# Disproportionation and two-electron step of a negative-U centre

## Statement

A centre in a crystal has three charge states. State A has charge $q+1$ in units of the elementary charge, B has charge $q$, and C has charge $q-1$. They hold 0, 1 and 2 electrons, counted from A. Let $E_A,E_B,E_C$ be the total energies of the centre, each with the lattice relaxed in that charge state, and let $g_A,g_B,g_C$ be the degeneracies. The one-electron levels and the correlation energy are

$$\varepsilon_{AB}=E_B-E_A,\qquad \varepsilon_{BC}=E_C-E_B,\qquad U=\varepsilon_{BC}-\varepsilon_{AB}=E_A+E_C-2E_B .$$

The levels contain no degeneracy factors. Levels and the Fermi level $E_F$ are measured from the same zero. The centre is a negative-U centre when $U<0$, so that the second electron is bound more deeply than the first. The two-electron level is

$$\bar\varepsilon=\frac{E_C-E_A}{2}=\frac{\varepsilon_{AB}+\varepsilon_{BC}}{2}.$$

For independent centres in thermal equilibrium at temperature $T$, with fractions $f_A+f_B+f_C=1$, the following hold.

**Disproportionation, $2B\rightleftharpoons A+C$.** The concentrations obey

$$\frac{[A][C]}{[B]^2}=K,\qquad K=\frac{g_Ag_C}{g_B^2}\,e^{|U|/kT}, \tag{1}$$

independently of $E_F$.

**Intermediate state.** With

$$E^*=\bar\varepsilon+\frac{kT}{2}\ln\frac{g_A}{g_C},\qquad v=\frac{E_F-E^*}{kT},$$

the fraction in state B and its largest value are

$$f_B=\frac{1}{1+2\sqrt K\cosh v},\qquad f_B^{\max}=\frac{1}{1+\dfrac{2\sqrt{g_Ag_C}}{g_B}\,e^{|U|/2kT}}, \tag{2}$$

the latter reached at $E_F=E^*$.

**Two-electron step.** Among the centres in the outer states, the share in state C is

$$S=\frac{f_C}{f_A+f_C}=\frac{1}{1+\exp\!\left[-\dfrac{E_F-E^*}{k(T/2)}\right]}, \tag{3}$$

a Fermi step with effective temperature $T/2$. The mean electron number per centre is

$$\bar n=1+(1-f_B)\tanh v,\qquad |\bar n-2S|<f_B^{\max}. \tag{4}$$

For $q=0$ the states A, B, C are $+,0,-$. Equation (1) then gives $[+][-]/[0]^2$, and $\bar\varepsilon$ is the level $\varepsilon(+/-)$. The step lies at $\bar\varepsilon$ itself when the outer degeneracies are equal; otherwise it is displaced by the term proportional to $T$ in $E^*$.

## A vacancy-type centre in silicon

Take a model vacancy in silicon with $q=+1$, so that A, B, C are the states $2+$, $+$ and $0$. Its levels are assumed to lie at 0.13 eV for $2+/+$ and 0.05 eV for $+/0$, both above the valence band edge $E_v$ and independent of temperature. The degeneracies are assumed to be $g_{2+}=$ 1, $g_+=$ 6 and $g_0=$ 3. They represent three equivalent orientations of the distorted centre in the states $+$ and $0$, and a twofold spin in the state $+$.

These levels give $U=$ −0.0800 eV and put the two-electron level at 0.0900 eV above $E_v$. Equation (1) becomes

$$\frac{[2+][0]}{[+]^2}=\frac{g_{2+}g_0}{g_+^2}\,e^{|U|/kT}.$$

| $T$ (K) | $\lvert U\rvert/kT$ | $K$ | $f_+^{\max}$ | $E^*-E_v$ (meV) |
|---|---|---|---|---|
| 100 | 9.28 | 897 | 0.0164 | 85.3 |
| 200 | 4.64 | 8.64 | 0.145 | 80.5 |
| 300 | 3.09 | 1.84 | 0.269 | 75.8 |

Cooling raises $K$ and lowers the largest fraction in the state $+$. The step moves towards $\bar\varepsilon$ as the degeneracy term shrinks.

As the Fermi level rises, the state $0$ replaces the state $2+$ as the most abundant one at $E^*$, while the fraction in the state $+$ passes through a low maximum of 0.145 at the same place. The curves show the three fractions of the model vacancy against $E_F-E_v$ at 200 K, with the levels and degeneracies given above.

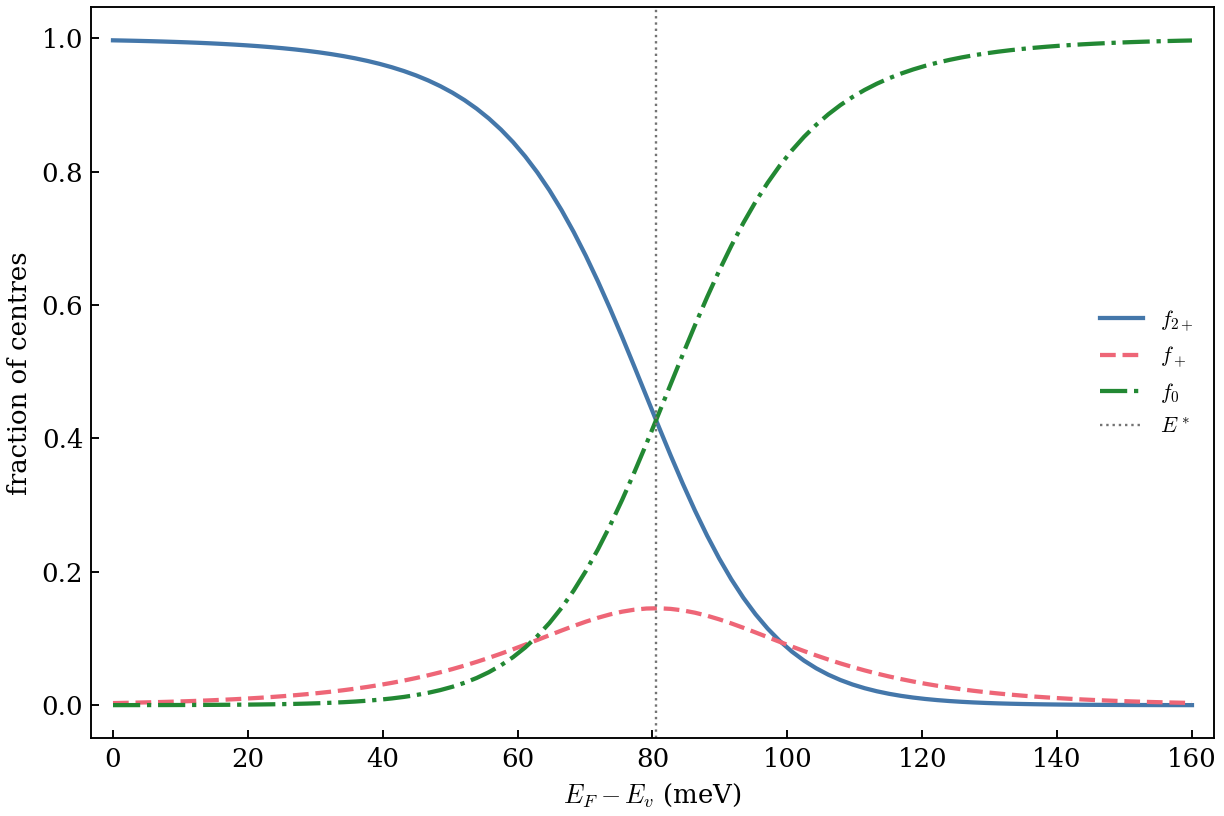

The band gap of silicon at 300 K is 1.12 eV (compiled value, Wing 2021). With $E_F$ at half this gap above $E_v$, the model gives a fraction 5.41 × 10⁻⁹ in the state $+$ and a ratio $[2+]/[0]=$ 5.39 × 10⁻¹⁷. The neutral state therefore holds nearly all the centres.

## First derivation: Gibbs sum of one centre

Let one centre exchange energy and electrons with a reservoir at temperature $T$ and Fermi level $E_F$. A charge state $i$ with $n_i$ electrons has the statistical weight

$$z_i=g_i\exp\!\left[-\frac{E_i-n_iE_F}{kT}\right].$$

Choose $E_A=0$. The definitions of $U$ and $\bar\varepsilon$ give

$$E_B=\varepsilon_{AB}=\bar\varepsilon-\frac U2=\bar\varepsilon+\frac{|U|}{2},\qquad E_C=2\bar\varepsilon .$$

With $x=(E_F-\bar\varepsilon)/kT$ the three weights are

$$z_A=g_A,\qquad z_B=g_B\,e^{x-|U|/2kT},\qquad z_C=g_C\,e^{2x}.$$

**Disproportionation.** The fractions are $f_i=z_i/Z$, where $Z=z_A+z_B+z_C$. In the ratio the sum $Z$ cancels, and so does $x$:

$$\frac{f_Af_C}{f_B^2}=\frac{z_Az_C}{z_B^2}=\frac{g_Ag_C\,e^{2x}}{g_B^2\,e^{2x-|U|/kT}}=\frac{g_Ag_C}{g_B^2}\,e^{|U|/kT}=K .$$

Each concentration is the total concentration of centres times its fraction. The total cancels as well, which proves (1).

**Largest intermediate fraction.** Division of $Z$ by $z_B$ gives

$$\frac1{f_B}=1+\frac{e^{|U|/2kT}}{g_B}\left(g_Ae^{-x}+g_Ce^{x}\right).$$

Since $v=x-\tfrac12\ln(g_A/g_C)$, the bracket equals

$$\sqrt{g_Ag_C}\left(e^{-v}+e^{v}\right)=2\sqrt{g_Ag_C}\,\cosh v .$$

Hence $1/f_B=1+2\sqrt K\cosh v$. The hyperbolic cosine has its least value 1 at $v=0$, so $f_B$ is largest at $E_F=E^*$. Both parts of (2) follow.

**Step.** The ratio of the outer weights is

$$\frac{f_C}{f_A}=\frac{g_C}{g_A}\,e^{2x}=e^{2v},$$

and $S=1/(1+f_A/f_C)=1/(1+e^{-2v})$, which is (3). The factor 2 in the exponent comes from the two electrons that separate C from A.

The mean electron number is

$$\bar n=\frac{\partial\ln Z}{\partial(E_F/kT)}=f_B+2f_C=1+f_C-f_A .$$

From $f_C/f_A=e^{2v}$ one has $f_C-f_A=(f_A+f_C)\tanh v=(1-f_B)\tanh v$, the first part of (4). Moreover $2S=1+\tanh v$, so

$$\bar n-2S=-f_B\tanh v .$$

Because $|\tanh v|<1$ and $f_B\le f_B^{\max}$, the bound in (4) holds at every Fermi level.

## Second derivation: free energy of a closed set of centres

Now consider $N$ centres that share $M$ electrons among themselves, with $0<M<2N$. No reservoir of electrons and no Fermi level are introduced at this stage. The numbers in the three states satisfy

$$N_A+N_B+N_C=N,\qquad N_B+2N_C=M .$$

The number of arrangements is

$$W=\frac{N!}{N_A!\,N_B!\,N_C!}\;g_A^{N_A}g_B^{N_B}g_C^{N_C}.$$

For large numbers, Stirling's formula $\ln N!\simeq N\ln N-N$ turns the free energy $\mathcal F=\sum_iN_iE_i-kT\ln W$ into

$$\mathcal F=\sum_i N_i\left[E_i+kT\ln\frac{N_i}{N g_i}\right].$$

Differentiation with $N=\sum_iN_i$ gives the chemical potential of each state,

$$\mu_i=\frac{\partial\mathcal F}{\partial N_i}=E_i+kT\ln\frac{N_i}{Ng_i}.$$

**Disproportionation.** The two conservation laws leave one free variable, the extent $\xi$ of the reaction $2B\to A+C$. It changes the numbers by $dN_A=dN_C=d\xi$ and $dN_B=-2\,d\xi$. Therefore

$$\frac{d\mathcal F}{d\xi}=\mu_A+\mu_C-2\mu_B,\qquad \frac{d^2\mathcal F}{d\xi^2}=kT\left(\frac1{N_A}+\frac1{N_C}+\frac4{N_B}\right)>0 .$$

The first derivative tends to $-\infty$ where $N_A$ or $N_C$ vanishes and to $+\infty$ where $N_B$ vanishes. So $\mathcal F$ has one minimum, at $\mu_A+\mu_C=2\mu_B$. Inserting the chemical potentials gives

$$U+kT\ln\!\left(\frac{N_AN_C}{N_B^2}\,\frac{g_B^2}{g_Ag_C}\right)=0 .$$

With $U=-|U|$ this is (1). The Fermi level cannot appear in it, because the reaction conserves the number of electrons on the centres.

**Largest intermediate fraction.** Let $\delta=f_C-f_A=M/N-1$. The identity $(f_A+f_C)^2=(f_C-f_A)^2+4f_Af_C$ and the law $f_Af_C=Kf_B^2$ give

$$(1-f_B)^2=\delta^2+\left(2\sqrt K\,f_B\right)^2 .$$

Since $\delta^2\ge0$, it follows that $1-f_B\ge2\sqrt K\,f_B$, or $f_B\le1/(1+2\sqrt K)$. Equality requires $\delta=0$, that is, one electron per centre on average. This is the maximum in (2), found without a Fermi level.

The same quadratic equation gives the intermediate fraction at any filling:

$$f_B=\frac{1-\delta^2}{1+\sqrt{\delta^2+4(1-\delta^2)K}} . \tag{5}$$

A second root, where it exists, is negative or at least 1 and is discarded. For the model vacancy at 200 K with $M/N=$ 0.5, equation (5) gives a fraction 0.123 in the state $+$.

**Step.** Let $\mathcal F_{\min}(M)$ be the minimum at fixed $N$. Moving $d\eta$ centres from A to C raises $M$ by $2\,d\eta$ and $\mathcal F$ by $(\mu_C-\mu_A)\,d\eta$. A subsequent adjustment of $\xi$ has no first-order effect, because $\mathcal F$ is stationary in $\xi$. The electron chemical potential of the set is therefore

$$\mu=\frac{\partial\mathcal F_{\min}}{\partial M}=\frac{\mu_C-\mu_A}{2}=\bar\varepsilon+\frac{kT}{2}\ln\frac{f_C\,g_A}{f_A\,g_C}.$$

Now let the centres exchange electrons with the bands of the crystal. The total free energy is stationary under this exchange when $\mu=E_F$. Solving for the ratio gives

$$\frac{f_C}{f_A}=\exp\!\left[\frac{2(E_F-E^*)}{kT}\right]=e^{2v},$$

which is equivalent to (3). Combining it with $\sqrt{f_Af_C}=\sqrt K\,f_B$ gives $f_A=\sqrt K f_Be^{-v}$ and $f_C=\sqrt K f_Be^{v}$. The condition that the fractions add to 1 then yields $f_B(1+2\sqrt K\cosh v)=1$, the first part of (2).

Finally, $\bar n=M/N=1+\delta$ and $\delta=(1-f_B)\tanh v$. Subtracting $2S=1+\tanh v$ leaves $-f_B\tanh v$, and (4) follows.

## Consequences

**Width.** By (3), $S$ rises from one tenth to nine tenths while $E_F$ moves by $kT\ln9$. For a one-electron Fermi function at the same temperature the interval is $2kT\ln9$. At 100 K the two-electron interval is 18.9 meV.

**Slope.** At $E_F=E^*$, equation (4) gives

$$\frac{d\bar n}{dE_F}=\frac{1-f_B^{\max}}{kT}.$$

The intermediate state reduces the central slope of $2S$, which is $1/kT$, by the factor $1-f_B^{\max}$. As $T\to0$ with fixed $U<0$ and fixed degeneracies, $f_B^{\max}\to0$, and the difference between $\bar n$ and $2S$ vanishes at all Fermi levels together.

**Most abundant state.** If $K>1$, then $f_Af_C>f_B^2$, and at least one outer state is more abundant than B at every $E_F$. If $K<1$, then B is the most abundant state at $E_F=E^*$, where $f_A=f_C=\sqrt K f_B$. For $g_B^2>g_Ag_C$ the two cases meet at

$$T_\times=\frac{|U|}{k\ln\!\left(g_B^2/g_Ag_C\right)} .$$

For the model vacancy $T_\times=$ 374 K. At all three temperatures of the table, the state $+$ is therefore never the most abundant one.

## What each route assumes

Both routes assume thermal equilibrium, three charge states, and centres whose energies do not depend on the charge states of their neighbours. Both take each $g_i$ as a constant degeneracy of one energy $E_i$.

The Gibbs sum assumes in addition a reservoir that fixes $T$ and $E_F$. It treats a single centre and needs no large number of centres.

The free-energy route assumes a large number of centres, so that Stirling's formula applies and the most probable distribution represents the equilibrium one. For the disproportionation law and the largest intermediate fraction it needs electron exchange among the centres alone. For the step as a function of $E_F$ it also needs equilibrium between the centres and the bands.